Critical terrace width for step-flow etching by oxygen

Student: Oxygen takes silicon atoms from the whole terrace, not just from its edges. Why should the surface retreat by moving steps instead of filling with pits?

Lecturer: A missing atom can diffuse. If it reaches a step before enough others gather around it, its removal becomes part of the step's motion. We want the terrace width at which that stops working. Here are the premises.

(a) The steps are straight and parallel. A terrace runs from x = 0 to x = L, with x measured at right angles to the steps.
(b) Etching creates vacancies uniformly, G per unit area and time. One vacancy is one missing atom of the top layer.
(c) Vacancies diffuse across the terrace with a constant coefficient D. They are so dilute that neither G nor D depends on their density. They disappear at steps and nowhere else.
(d) Both steps absorb perfectly: they hold the vacancy density n at its equilibrium value nₑ, which is the same everywhere.
(e) The steps stand still while the vacancies diffuse.
(f) Vacancy islands nucleate where the excess density u = n − nₑ exceeds a threshold n_c.

By smooth step flow I mean that the steady excess density stays below n_c everywhere on the terrace. Equality marks the border.

Student: I would have said that an absorbing step holds the density at zero.

Lecturer: It holds the excess at zero. A step exchanges vacancies with the terrace in both directions, and at n = nₑ the two rates balance. If someone hands you a threshold N_c for the total density, use n_c = N_c − nₑ.

Student: Fine. Where does the equation come from?

Lecturer: From counting vacancies in a strip between x and x + dx, per unit length of step. Fick's law gives the current J = −D ∂n/∂x, positive towards larger x. The strip gains J(x) on the left, loses J(x + dx) on the right, and gains G dx by etching. Divide by dx and let dx go to zero:

∂n/∂t = −∂J/∂x + G = D ∂²n/∂x² + G.

Since nₑ is constant, u obeys the same equation:

∂u/∂t = D ∂²u/∂x² + G,  with u = 0 at x = 0 and x = L.  (1)

Student: You dropped the direction along the steps.

Lecturer: Premises (a) and (b) make the problem the same at every position along a step. Starting from a density that is uniform along the step, no current flows in that direction, so the density remains uniform there.

In the steady state the time derivative vanishes, and

d²u/dx² = −G/D.

Integrate once, then again:

du/dx = −Gx/D + A,
u = −Gx²/(2D) + Ax + B.

The condition at x = 0 gives B = 0. The condition at x = L gives A = GL/(2D). Therefore

u(x) = G x (L − x)/(2D).  (2)

Student: The middle looks like the highest point. Can you show it without appealing to symmetry?

Lecturer: Complete the square:

x(L − x) = L²/4 − (x − L/2)².

The subtracted square is never negative, and it vanishes at x = L/2 alone. So the maximum is there, and

u_max = G L²/(8D).  (3)

Student: Let me check that no vacancies got lost. The slope at x = 0 is GL/(2D), so a current GL/2 goes into the left step.

Lecturer: And the slope at x = L is −GL/(2D), so another GL/2 goes into the right step. Together they remove GL per unit step length and time, which is what etching creates on a terrace of width L.

Student: Now I object to the peak. Why not compare the average density with n_c? Integrating (2) and dividing by L gives

(1/L) ∫₀ᴸ u dx = G/(2DL) × (L³/2 − L³/3) = G L²/(12D).

That would give me 12 in place of 8, and a more generous limit.

Lecturer: Your average is right, but premise (f) is local. Islands nucleate where the density exceeds n_c, whatever it is elsewhere. If the average equals n_c, the centre stands at 3/2 of n_c, because 12/8 = 3/2. The centre has then passed the threshold. The test must use the peak:

G L²/(8D) < n_c.

Multiply by the positive quantity 8D/G and take the positive root:

L < L_c,  L_c = (8 D n_c/G)^(1/2).  (4)

Each step of this algebra can be reversed, so under the premises (4) is both necessary and sufficient for smooth step flow.

Student: For the steady state, yes. But etching starts at some moment. Could the density overshoot before it settles?

Lecturer: Let oxygen be admitted at t = 0 with u = 0 everywhere. Call the steady profile (2) u_s, and define the deficit w = u_s − u. Subtracting (1) from its steady version removes G:

∂w/∂t = D ∂²w/∂x²,  w = 0 at both steps,  w = u_s at t = 0.

The initial deficit is nowhere negative. By the maximum principle for the diffusion equation, w then stays nonnegative. Hence u ≤ u_s at all times, and there is no overshoot.

Student: That protects narrow terraces. On a wide terrace, does the density really get up to the threshold?

Lecturer: Expand the deficit in sine functions that vanish at the steps. The coefficient of sin(mπx/L) is

(2/L) ∫₀ᴸ u_s sin(mπx/L) dx = 4GL²/(π³ D m³) for odd m,

and zero for even m. Each sine decays at its own rate, so

w(x,t) = Σ over odd m of [4GL²/(π³ D m³)] sin(mπx/L) exp(−m²π²Dt/L²).

The sum of 1/m³ converges, and no term decays more slowly than the first. So w tends to zero everywhere, with the slowest decay time

τ = L²/(π²D).

If L > L_c, the steady peak lies above n_c. The density at the centre approaches that peak, so it crosses n_c after a finite time.

Student: Now premise (d). You made both steps absorb. What if vacancies can enter one of them but not the other?

Lecturer: Then keep u = 0 at x = 0 and demand zero current, du/dx = 0, at x = L. The general solution above still holds with B = 0, but now A = GL/D:

u = G(2Lx − x²)/(2D).

Its slope, G(L − x)/D, is positive until x = L. The maximum therefore sits at the blocking step and equals GL²/(2D). Setting this equal to n_c gives a critical width (2Dn_c/G)^(1/2), which is half of L_c. The factor 8 in (4) thus rests on two absorbing steps.

Student: And what if the terraces are not equally wide?

Lecturer: With fixed, perfectly absorbing steps, each terrace has its own boundary values and does not notice its neighbours. Equation (3) applies to each with its own width. Since the peak grows as L², the widest terrace is the first to violate (4).

Student: My strongest objection is to premise (e). You explain step flow with steps that do not flow.

Lecturer: Then let them flow, and see what changes. Take equal terraces, and let N_s be the number of atoms per unit area in one atomic layer. A step receives GL vacancies per unit length and time, half from each side. Moving it by a distance d removes N_s d atoms per unit length. So its speed is

V = GL/N_s.

Choose the direction of x so that the steps move towards larger x. A profile that travels with them depends on x − Vt, and its time derivative is −V times its slope. Equation (1) becomes, with x now measured from the moving step,

D u″ + V u′ + G = 0,  u(0) = u(L) = 0.

Student: But you used the stationary currents to get V. Is GL still what a step receives?

Lecturer: Integrate the new equation from 0 to L. The term with V gives V[u(L) − u(0)] = 0. What remains is D[u′(0) − u′(L)] = GL, the total current into a step from its two sides. The background density nₑ adds nothing, because a moving step removes as much terrace on one side as it exposes on the other, both with density nₑ at the edge. So V is consistent.

Now scale the problem. Put s = x/L, u = (GL²/D) f(s) and

P = VL/D = GL²/(D N_s).

Then

f″ + P f′ + 1 = 0,  f(0) = f(1) = 0,

which has the solution

f(s) = (1/P) { [1 − exp(−Ps)]/[1 − exp(−P)] − s }.

Student: Let me verify it. The slope is f′ = exp(−Ps)/[1 − exp(−P)] − 1/P. Differentiating again gives f″ = −P exp(−Ps)/[1 − exp(−P)]. In f″ + P f′ the exponentials cancel and −1 is left. Both ends give zero. It works.

Lecturer: The second derivative is negative, so the point of zero slope is the maximum. There

exp(−Ps) = [1 − exp(−P)]/P,  or  s = (1/P) ln{P/[1 − exp(−P)]}.

Insert this into f to get the peak factor

F(P) = (1/P) { 1/[1 − exp(−P)] − 1/P − (1/P) ln(P/[1 − exp(−P)]) }.  (5)

The peak density is (GL²/D) F(P), where fixed steps give (GL²/D)/8. The quantity to inspect is therefore 8F(P), and it should be close to 1. At the critical width, inserting L_c² = 8Dn_c/G gives

P_c = 8 n_c/N_s.

So the motion of the steps enters at the border through the fraction of a layer that n_c represents.

Student: A wafer comes with a miscut angle and a gas pressure. It does not come with L and G.

Lecturer: Take the angle first. Let each step have height h, and let all steps descend in the same direction. The surface drops by h over a horizontal distance L, so tan θ = h/L, or

L = h/tan θ.  (6)

Condition (4) then becomes tan θ > h/L_c. A larger miscut means narrower terraces.

For the gas, assume an ideal gas of oxygen molecules of mass m, with pressure p and a Maxwell velocity distribution at temperature T_g. Its number density is p/(k_B T_g). Averaging the velocity component towards the surface, with receding molecules counted as zero, gives

∫₀^∞ v [m/(2πk_B T_g)]^(1/2) exp[−mv²/(2k_B T_g)] dv = [k_B T_g/(2πm)]^(1/2).

The product is the number of impacts per unit area and time:

Φ = p/(2πm k_B T_g)^(1/2).

Student: And how many vacancies per impact?

Lecturer: We take the etching reaction

O₂(gas) + 2 Si(surface) → 2 SiO(gas).

Let r be the probability that an arriving molecule reacts in this way, and let no other reaction occur. Each reacting molecule removes two silicon atoms. With both taken from the terrace, it leaves two vacancies:

G = 2rΦ.  (7)

Student: Then G is proportional to p at fixed r and T_g, and L_c falls as p^(−1/2). Four times the pressure halves the critical width.

Lecturer: Yes, with D and n_c held fixed. Let us finish with numbers for a model Si(100) surface, miscut by 0.5° and held at 750 °C. The oxygen pressure is 10⁻⁴ Pa, the gas temperature is 300 K, and the molecular mass is 32 amu.

The surface parameters are assumed, so the results belong to the model. The assumed step height is h = 0.14 nm, the assumed reaction probability is r = 0.1, and the assumed layer density is N_s = 7 × 10¹⁴ cm⁻². The assumed threshold is n_c = 10¹³ cm⁻². For diffusion we assume D = D₀ exp[−E/(k_B T)], with assumed values D₀ = 4 × 10⁻³ cm²/s and E = 1.7 eV, where T is the surface temperature.

Student: I start with the supply. The impact rate is Φ = 2.69 × 10¹⁴ cm⁻² s⁻¹, so (7) gives G = 5.38 × 10¹³ cm⁻² s⁻¹. The surface temperature is 1023.15 K, and the diffusion coefficient is D = 1.69 × 10⁻¹¹ cm²/s.

Lecturer: Now compare the two lengths.

Student: From (6), the terraces are L = 16.0 nm wide. From (4), the critical width is L_c = 50.2 nm. The terraces are narrower than the limit. As a check, (3) gives a peak excess of 1.02 × 10¹² cm⁻², which is below n_c.

The step from (3) to (4), comparing the peak with n_c, is plotted here against the terrace width, together with the average I first proposed, for a surface at 750 °C and an oxygen pressure of 10⁻⁴ Pa. The peak meets the threshold at L_c, while the average gets there only at 61.4 nm, when the centre has already passed it. At the width of our terraces, both lie well below n_c.

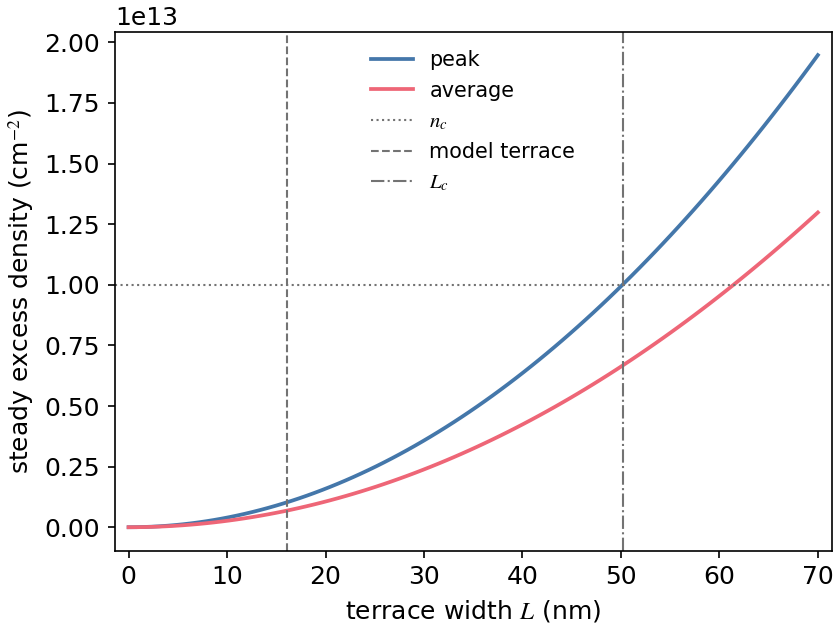

Lecturer: And your objection about moving steps?

Student: At the critical width P_c = 0.114. Equation (5) then puts the peak 0.018 percent below the fixed-step value. I withdraw the objection for these parameters. The slowest decay time on the actual terrace is τ = 15.4 ms.

Lecturer: What miscut would put this model surface at the border?

Student: Setting L = L_c in (6) gives θ = 0.160°. The specified miscut is larger, so under these conditions the model surface etches by smooth step flow.